# Temperature law of precursor-mediated dissociative sticking on a metal

A diatomic molecule strikes a bare metal surface at temperature $T$. With probability $a$ it is trapped as a molecular precursor that takes on the surface temperature. It then either desorbs or dissociates, with rates

$$k_r=\nu_r e^{-E_r/kT},\qquad k_d=\nu_d e^{-E_d/kT}.$$

Both barriers are positive and measured from the precursor's energy minimum. The premises are that $a$, the prefactors and the barriers do not depend on $T$, that dissociation is irreversible, and that there is no direct dissociation. $S_0$ is the probability per incident molecule of dissociating at zero coverage.

## The law

**Predict:** which combination of the two rates fixes the outcome?

The precursor survives to time $t$ with probability $e^{-(k_r+k_d)t}$, so

$$\frac{S_0}{a}=\int_0^\infty k_d\,e^{-(k_r+k_d)t}\,dt=\frac{k_d}{k_r+k_d}=\frac{1}{1+y},$$

$$y=\frac{k_r}{k_d}=\rho\,e^{-\Delta/kT},\qquad \rho=\frac{\nu_r}{\nu_d},\qquad \Delta=E_r-E_d.$$

## Dimensional analysis

Five quantities ($\nu_r,\nu_d,E_r,E_d,kT$) carry two dimensions, time and energy. This leaves three groups: $\rho$, $E_r/kT$ and $E_d/kT$. The rate ratio contains the barriers through their difference, so the groups merge into the single variable $y$.

**Predict:** does heating raise or lower $S_0$?

With $s=S_0/a$,

$$\frac{dS_0}{dT}=-a\,s(1-s)\frac{\Delta}{kT^2}.$$

$S_0$ falls with $T$ if $E_d<E_r$, rises if $E_d>E_r$, and is constant if they are equal.

## Small and large regimes

Expanding $1/(1+y)$ gives two forms:

- **D** (dissociation wins, $y\ll1$): $s\approx1-y$
- **R** (desorption wins, $y\gg1$): $s\approx 1/y-1/y^2$

Where $y$ stays finite, a first-order expansion in the small energy ratio applies. Let $s_r$ and $s_d$ be the values of $s$ at $E_r=0$ and $E_d=0$.

| Parameter | Small | Large |
|---|---|---|
| $\nu_r$ | D | R |
| $\nu_d$ | R | D |
| $E_r$ | $s_r+s_r(1-s_r)E_r/kT$ | D |
| $E_d$ | $s_d-s_d(1-s_d)E_d/kT$ | R |
| $T$ | D if $\Delta>0$, R if $\Delta<0$ | $\dfrac{1}{1+\rho}+\dfrac{\rho}{(1+\rho)^2}\dfrac{\Delta}{kT}$ |

In $a$, $S_0$ is linear throughout.

## Crossovers

**Predict:** must every system cross from D to R on heating?

The crossover is $y=1$, or $\Delta=kT\ln\rho$. For $\rho\neq1$ and $\Delta\neq0$ this gives

$$T^*=\frac{\Delta}{k\ln\rho},$$

which is positive if $\Delta$ and $\ln\rho$ have the same sign. Otherwise there is no crossover in temperature. Near $T^*$,

$$s\approx\frac12-\frac{\ln\rho}{4}\,\frac{T-T^*}{T^*}.$$

## Numbers for a model metal surface

Assumed parameters are $a=$ 0.6, $\nu_r=$ 10¹⁵ s⁻¹, $\nu_d=$ 10¹³ s⁻¹ and $E_r=$ 0.40 eV. Case A has an assumed $E_d=$ 0.30 eV, and case B an assumed $E_d=$ 0.45 eV.

**Predict:** which case has a crossover?

| $T$ (K) | $y$, case A | $S_0$, case A | $S_0$, case B |
|---|---|---|---|
| 100 | 9.12 × 10⁻⁴ | 0.599 | 1.81 × 10⁻⁵ |
| 200 | 0.302 | 0.461 | 3.30 × 10⁻⁴ |
| 300 | 2.09 | 0.194 | 8.66 × 10⁻⁴ |

Here $\rho>1$, so case A ($\Delta>0$) crosses over, at $T^*=$ 252 K. There $S_0=a/2=$ 0.300 and falls by 0.00274 per kelvin. Case B ($\Delta<0$) has no crossover: its $S_0$ rises with $T$ but stays below $a/2$.

Both cases share the high-temperature limit $a/(1+\rho)=$ 0.00594. In case A, $\Delta/kT$ is still 3.87 at 300 K, so the expansion in small $\Delta/kT$ does not apply in the tabulated range.

Temperature $T$ is varied in the plot of $S_0$ for both cases, with $a=$ 0.6, $\nu_r=$ 10¹⁵ s⁻¹, $\nu_d=$ 10¹³ s⁻¹ and $E_r=$ 0.40 eV held fixed, and $E_d=$ 0.30 eV in case A and 0.45 eV in case B. On the logarithmic scale of $S_0$, case A falls and case B rises, and they approach the shared limit $a/(1+\rho)$ from opposite sides. Only case A has a crossover, marked at $T^*$.

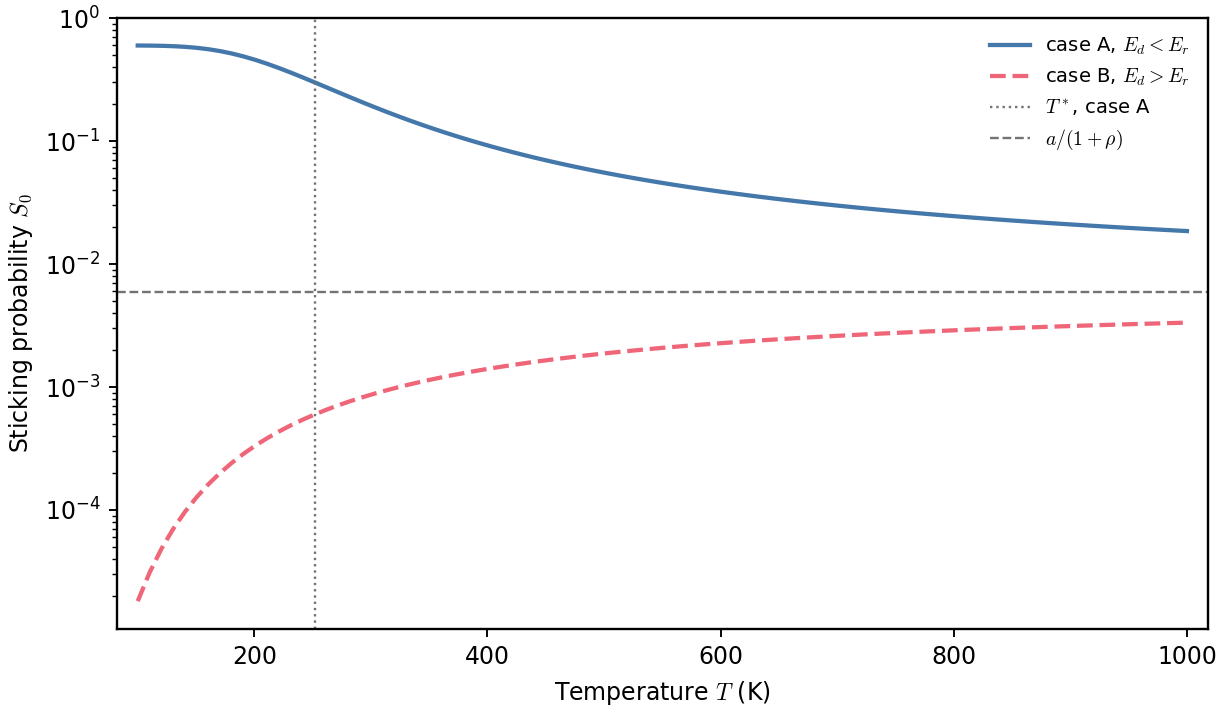

